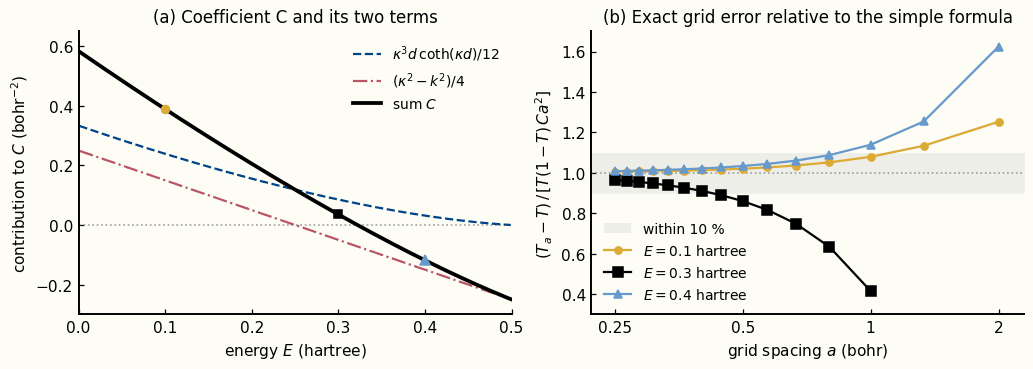

**Examiner:** An electron tunnels through a rectangular barrier, 0.5 hartree high and 4 bohr wide. $T$ is the exact transmission and $T_a$ the exact result on a grid of spacing $a$, with the barrier edges midway between grid points. What does the simple formula claim?

**Student:** That the grid error is $T_a-T\approx T(1-T)\,C\,a^2$. Panel (a) builds $C$ from two terms, with $k^2=2E$ outside the barrier, $\kappa^2=2(0.5-E)$ inside, and $d$ the width. Panel (b) divides the true error by this estimate, so 1 means the formula is exact.

**Examiner:** At $a=1$ bohr, compare the yellow and black energies. Which has the larger grid error?

**Student:** Black, $E=0.3$ hartree. It lies much further from 1.

**Examiner:** Undo the division. Multiply each height in (b) by its marker in (a).

**Student:** Black gives about $0.4\times0.04\approx0.02$, yellow about $1.1\times0.4\approx0.4$, both in units of $T(1-T)$. Since $T$ is at most a few percent at these energies, those are nearly relative errors in $T$. So black has by far the smaller grid error. It is the formula that does badly there.

**Examiner:** Why there?

**Student:** In (a), both terms have fallen between yellow and black. The dashed one is down to about 0.09, and the dash-dotted one has turned negative, at $-0.05$. Their sum is only about a tenth of yellow's $C$. That makes the $a^2$ error small, but the $a^4$ error that the formula omits need not shrink with it.

**Examiner:** Is the omitted part unusually large at that energy?

**Student:** I can test that at $a=0.5$ bohr. Black misses 1 by about 0.14, yellow by about 0.02. Multiplied by their $C$ values, these become $0.14\times0.04\approx0.006$ and $0.02\times0.39\approx0.008$, in units of $T(1-T)a^2$. The omitted parts are similar. Black's is simply being compared with a much smaller leading term.

**Examiner:** Then give me the range in which the formula predicts the error to within 10 %.

**Student:** The miss should grow as $a^2$, since it is an $a^4$ term divided by an $a^2$ term. From 0.14 at $a=0.5$, black reaches 0.10 at $0.5\sqrt{0.10/0.14}\approx0.42$ bohr, which is where it leaves the grey band. Blue stays inside up to its point at 0.8 bohr, and yellow holds out longer still. For all three energies, $a\le0.4$ bohr is safe.

**Examiner:** May I use 0.4 bohr at every energy below the barrier top?

**Student:** No. Follow the solid curve in (a) to its crossing of the dotted line. As $E$ approaches that energy from either side, $C$ vanishes and the permitted spacing shrinks towards zero. There I would compute the grid error in full. Away from it, the formula also gives the sign: at the blue marker, the grid transmits too little.